# Which way does the lifetime of a near-midgap level in p-type silicon move, and by how much?

**Question.** I have p-type silicon that contains gold, and I model the gold by one recombination level near midgap. My reference state is 300 K, an equilibrium hole density $p_0$ of 10¹⁵ cm$^{-3}$ and an excess density $\Delta n$ of 2.5 × 10¹⁴ cm$^{-3}$. I know that the Shockley-Read-Hall lifetime can be written as a straight line in the carrier ratio $X=n/p$. What I can't do is use the line to predict a response. Suppose I change one thing at a time:

1. raise the injection to 10¹⁵ cm$^{-3}$;
2. double the density of the level;
3. halve one of its two capture coefficients;
4. raise $p_0$ tenfold;
5. heat the sample to 450 K;
6. move the level away from midgap.

Does the lifetime go up or down each time, and how far? Can I see the sign before I calculate?

---

**Answer.** You can get the signs from the time one center needs to capture an electron and then a hole, including the delay by thermal emission, multiplied by the number of excess electrons per center, $\Delta n/N_t$. The straight line then gives the sizes.

## The model and its numbers

Let $N_t$ be the density of the level, $c_n$ and $c_p$ its capture coefficients for electrons and holes, and

$$\tau_{n0}=\frac{1}{c_nN_t},\qquad \tau_{p0}=\frac{1}{c_pN_t}.$$

Let $\varepsilon=E_c-E_t$ be the depth of the level below the conduction band, with any degeneracy factor absorbed in $E_t$. For Boltzmann statistics, emission is described by the two densities

$$n_1=N_c\,e^{-\varepsilon/kT},\qquad p_1=N_v\,e^{-(E_g-\varepsilon)/kT},\qquad n_1p_1=n_0p_0 .$$

The gap is 1.12 eV at 300 K (compiled value, Wing 2021). The other parameters are assumed:

- $N_t$ = 10¹² cm$^{-3}$, $c_n$ = 10⁻⁷ cm$^3$/s and $c_p$ = 5 × 10⁻⁸ cm$^3$/s;
- $N_c$ = 3 × 10¹⁹ cm$^{-3}$ and $N_v$ = 2 × 10¹⁹ cm$^{-3}$ at 300 K;
- $\varepsilon$ = 0.54 eV.

They give $\tau_{n0}$ = 10 µs and $\tau_{p0}$ = 20 µs. The lifetimes below therefore belong to this model, and are not measured properties of gold in silicon.

## Where the straight line comes from

Let a fraction $f$ of the centers hold an electron. The net capture rates of electrons and holes are

$$U_n=c_nN_t[(1-f)n-fn_1],\qquad U_p=c_pN_t[fp-(1-f)p_1].$$

The emission terms are fixed by detailed balance in equilibrium, and the emission coefficients are taken to keep those values under injection. In steady state $U_n=U_p=U$, so

$$f=\frac{c_nn+c_pp_1}{c_n(n+n_1)+c_p(p+p_1)},\qquad
U=\frac{np-n_1p_1}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)} .$$

Now take equal excess densities, $n=n_0+\Delta n$ and $p=p_0+\Delta n$. This neglects the change in trapped charge, which can't exceed $N_t$ elementary charges per volume. In all the cases below, $N_t/\Delta n$ is at most 0.00800. The numerator becomes

$$np-n_0p_0=\Delta n\,(n_0+p_0+\Delta n).$$

With $\tau=\Delta n/U$ for this one recombination path, and with $n_0$ dropped,

$$\tau=\frac{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}{p},\qquad n=\Delta n,\quad p=p_0+\Delta n .$$

Since $p_0=p-n=p(1-X)$, we have $1/p=(1-X)/p_0$. Substitution gives

$$\boxed{\tau=\tau_{n0}\left(1+\frac{p_1}{p_0}\right)+\tau_{p0}\frac{n_1}{p_0}
+X\left[\tau_{p0}-\tau_{p0}\frac{n_1}{p_0}-\tau_{n0}\frac{p_1}{p_0}\right]}$$

For predictions, the same line is easier to read as

$$\tau=\tau_{n0}+\tau_{p0}X+(1-X)\frac{B}{p_0},\qquad B=\tau_{p0}n_1+\tau_{n0}p_1 .$$

As $X\to1$ the last term vanishes and $\tau\to\tau_{n0}+\tau_{p0}$.

Why may $n_0$ go while $n_1$ and $p_1$ stay? When $n_1/p_0$ and $p_1/p_0$ are both below 1, $n_0/p_0$ is smaller than either, because

$$\frac{n_0}{p_0}=\frac{n_1}{p_0}\,\frac{p_1}{p_0}$$

is the product of the two ratios that are kept. At fixed $\Delta n$, restoring $n_0$ changes the lifetime by

$$\tau_{\rm full}-\tau=\frac{n_0(\tau_{p0}-\tau)}{p_0+n_0+\Delta n},$$

where $\tau$ is the value on the line at $X=\Delta n/(p_0+\Delta n)$. I'll use this below for the hot sample.

## The picture that gives the signs

Leave out emission for a moment. An empty center waits on average $1/(c_nn)$ for an electron. It then waits $1/(c_pp)$ for a hole. One recombination event per center takes the sum of these times, so

$$\tau=\frac{\Delta n}{U}=\frac{n}{N_t}\left(\frac{1}{c_nn}+\frac{1}{c_pp}\right)=\tau_{n0}+\tau_{p0}X .$$

The wait for an electron contributes $\tau_{n0}$ at every injection. The wait for a hole contributes in proportion to $X$.

Emission undoes captures and lengthens the cycle. It adds the positive term $(1-X)B/p_0$, whose weight falls to zero as $X\to1$. This leaves three questions for any change:

- Does it alter $\tau_{n0}$ or $\tau_{p0}$?
- Does it alter $X$?
- Does it alter the emission term?

In your reference state $X$ = 0.200 and $B/p_0$ = 5.45 × 10⁻⁴ µs. The lifetime is $\tau$ = 14.0 µs. In changes 2 to 6, I hold $\Delta n$ fixed.

## Change 1: more injection

**Reasoning.** More excess carriers raise $X$. Each event still needs one hole, but the hole density grows by a smaller factor than the electron density. The hole wait therefore takes a larger share of the lifetime. Emission pulls the other way, since its weight $1-X$ shrinks. The sign is that of

$$\frac{\partial\tau}{\partial X}=\tau_{p0}-\frac{B}{p_0}.$$

For your level the first term is the larger one, so the lifetime rises.

**Calculation.** At $\Delta n$ = 10¹⁵ cm$^{-3}$ the ratio is $X$ = 0.500, and

$$\Delta\tau=(X'-X)\left(\tau_{p0}-\frac{B}{p_0}\right)$$

is 6.00 µs. The lifetime rises to 20.0 µs, or by 42.9 %.

## Change 2: twice as many centers

**Reasoning.** Each center works as before, but there are twice as many. The recombination rate at given $n$ and $p$ doubles, so the lifetime halves. In the formula, $\tau_{n0}$, $\tau_{p0}$ and $B$ all scale as $1/N_t$. The whole line is scaled, including its end at $X=1$.

**Calculation.** The lifetime falls to 7.00 µs, a drop of 50 %.

## Change 3: half the capture coefficient

**Reasoning.** Slower capture of either carrier lengthens the cycle, so both versions raise the lifetime. They don't raise it equally. At fixed $X$, $n_1$ and $p_1$,

$$\frac{\partial\tau}{\partial\tau_{n0}}=1+(1-X)\frac{p_1}{p_0},\qquad
\frac{\partial\tau}{\partial\tau_{p0}}=X+(1-X)\frac{n_1}{p_0}.$$

At your $X$ the electron time has the greater weight: electrons are the scarcer carrier.

**Calculation.** The lifetime is linear in each time, so these derivatives also give the finite changes.

- Halving $c_p$ doubles $\tau_{p0}$. The lifetime rises by 4.00 µs to 18.0 µs.
- Halving $c_n$ doubles $\tau_{n0}$. The lifetime rises by 10.0 µs to 24.0 µs.

Fixed $n_1$ and $p_1$ mean that the matching emission coefficient is halved too, as detailed balance requires.

## Change 4: ten times the hole density

**Reasoning.** With more holes, a center that has caught an electron waits less for its hole. Electron capture is untouched. The lifetime should fall toward a floor set by $\tau_{n0}$. To see this, put $X=\Delta n/(p_0+\Delta n)$ into the line:

$$\tau=\tau_{n0}+\frac{\tau_{p0}\Delta n+B}{p_0+\Delta n},\qquad
\frac{\partial\tau}{\partial p_0}=-\frac{\tau_{p0}\Delta n+B}{(p_0+\Delta n)^2}<0 .$$

Neither $n_1$ nor $p_1$ depends on $p_0$, so $B$ stays put. The sign is negative wherever the level lies, within the premises of the line.

**Calculation.** The part above the floor shrinks by the factor $(p_0+\Delta n)/(10p_0+\Delta n)$ = 0.122. It goes from 4.00 µs to 0.488 µs. The lifetime falls to 10.5 µs, or by 25.1 %.

What you hold fixed matters here. If you raised $\Delta n$ along with $p_0$ so that $X$ stayed the same, the emission term alone would change. The drop would then be 3.92 × 10⁻⁴ µs.

## Change 5: a hotter sample

**Reasoning.** Let $p_0$, the gap, the level depth and both capture coefficients stay fixed, and let $N_c$ and $N_v$ grow as $T^{3/2}$. Then $\tau_{n0}$, $\tau_{p0}$ and $X$ don't move. Emission does, because

$$\frac{d\ln n_1}{dT}=\frac{1}{T}\left(\frac32+\frac{\varepsilon}{kT}\right)>0,$$

and $p_1$ obeys the same formula with $E_g-\varepsilon$ in place of $\varepsilon$. More captures are undone, so the lifetime rises. The line pivots about its fixed end at $X=1$: its intercept goes up and its slope goes down.

**Calculation.** At 450 K, $n_1/p_0$ = 0.0494 and $p_1/p_0$ = 0.0117. The emission term $(1-X)B/p_0$ reaches 0.884 µs. The lifetime rises to 14.9 µs, or by 6.31 %.

Heating also raises $n_0$. Restoring it by the formula above shifts the lifetime by 0.00237 µs, which is less than a hundredth of the predicted rise.

## Change 6: a level nearer the conduction band

**Reasoning.** Moving the level up makes electron emission easier and hole emission harder. These effects compete in $B$:

$$\frac{dB}{d\varepsilon}=-\frac{\tau_{p0}n_1-\tau_{n0}p_1}{kT}.$$

In your reference state $\tau_{p0}n_1$ is already the larger term. A smaller depth $\varepsilon$ increases $n_1$ and decreases $p_1$, so it stays the larger one and $B$ grows all the way. The lifetime rises at your injection.

There is a second prediction. If $B/p_0$ passes $\tau_{p0}$, the slope changes sign, and more injection then *shortens* the lifetime. In the upper half of the gap this happens at $n_1=p_0$, or

$$\varepsilon_{\rm c}=kT\ln\frac{N_c}{p_0}.$$

The $p_1$ term doesn't enter here, because at $n_1=p_0$ it follows that $p_1=n_0$, which the line has dropped.

**Calculation.** The crossover depth is 0.267 eV. Take an assumed new depth of 0.25 eV, which is smaller. Then $n_1/p_0$ = 1.89, and the lifetime at your injection rises to 44.3 µs, which is 3.16 times the reference value. Here $n_1$ exceeds $p_0$, but restoring $n_0$ changes this lifetime by less than one part in a million.

The slope is now −17.9 µs per unit of $X$. Repeating change 1 with this level takes the lifetime from 44.3 µs *down* to 38.9 µs. For the near-midgap level the same step took it up. The end at $X=1$ is the same for both levels, but this line approaches it from above.

## All changes side by side

The last column is the end of the line, $\tau_{n0}+\tau_{p0}$. In this table it moves only when $N_t$, $c_n$ or $c_p$ is changed.

| Change from the reference state | Sign | New $\tau$ (µs) | End at $X=1$ (µs) |
|---|---:|---:|---:|
| none | | 14.0 | 30 |
| more injection | + | 20.0 | 30 |
| $N_t$ doubled | − | 7.00 | 15 |
| $c_p$ halved | + | 18.0 | 50 |
| $c_n$ halved | + | 24.0 | 40 |
| $p_0$ raised tenfold | − | 10.5 | 30 |
| heated | + | 14.9 | 30 |
| level moved up | + | 44.3 | 30 |

So a change of $N_t$, $c_n$ or $c_p$ moves the end of the line. A change of temperature or level depth, with the capture coefficients fixed, turns the line about that end. A change of injection moves you along the line. An increase of $p_0$ at fixed $\Delta n$ does two things at once: it moves you toward smaller $X$ and reduces the emission term.

Three of the lines meet at $X=1$: the reference, the sample heated to 450 K and the level moved up to a depth of 0.25 eV. Halving $c_p$ raises that end, and doubling $N_t$ lowers it. The plot shows $\tau$ against $X$ at a fixed $p_0$ of 10¹⁵ cm$^{-3}$, with one change made at a time and the vertical line at your reference injection.

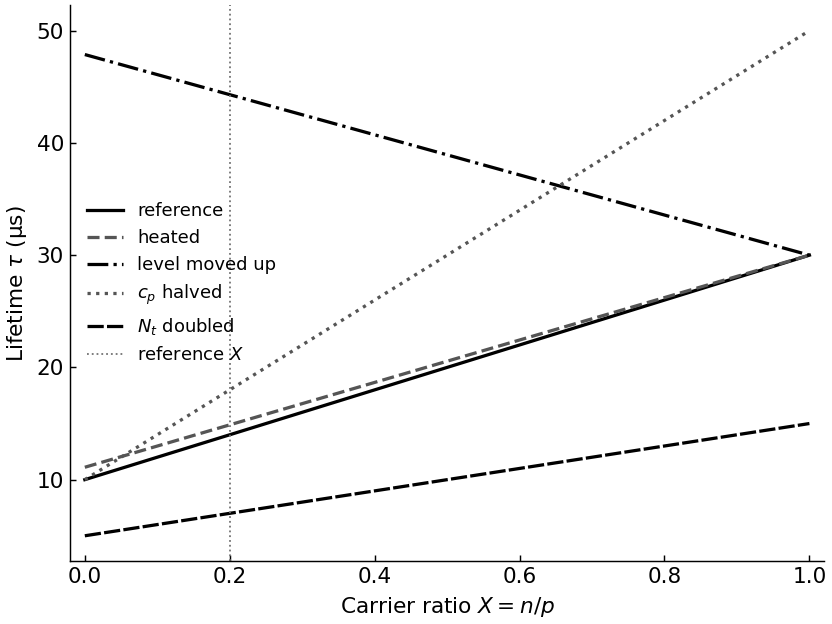

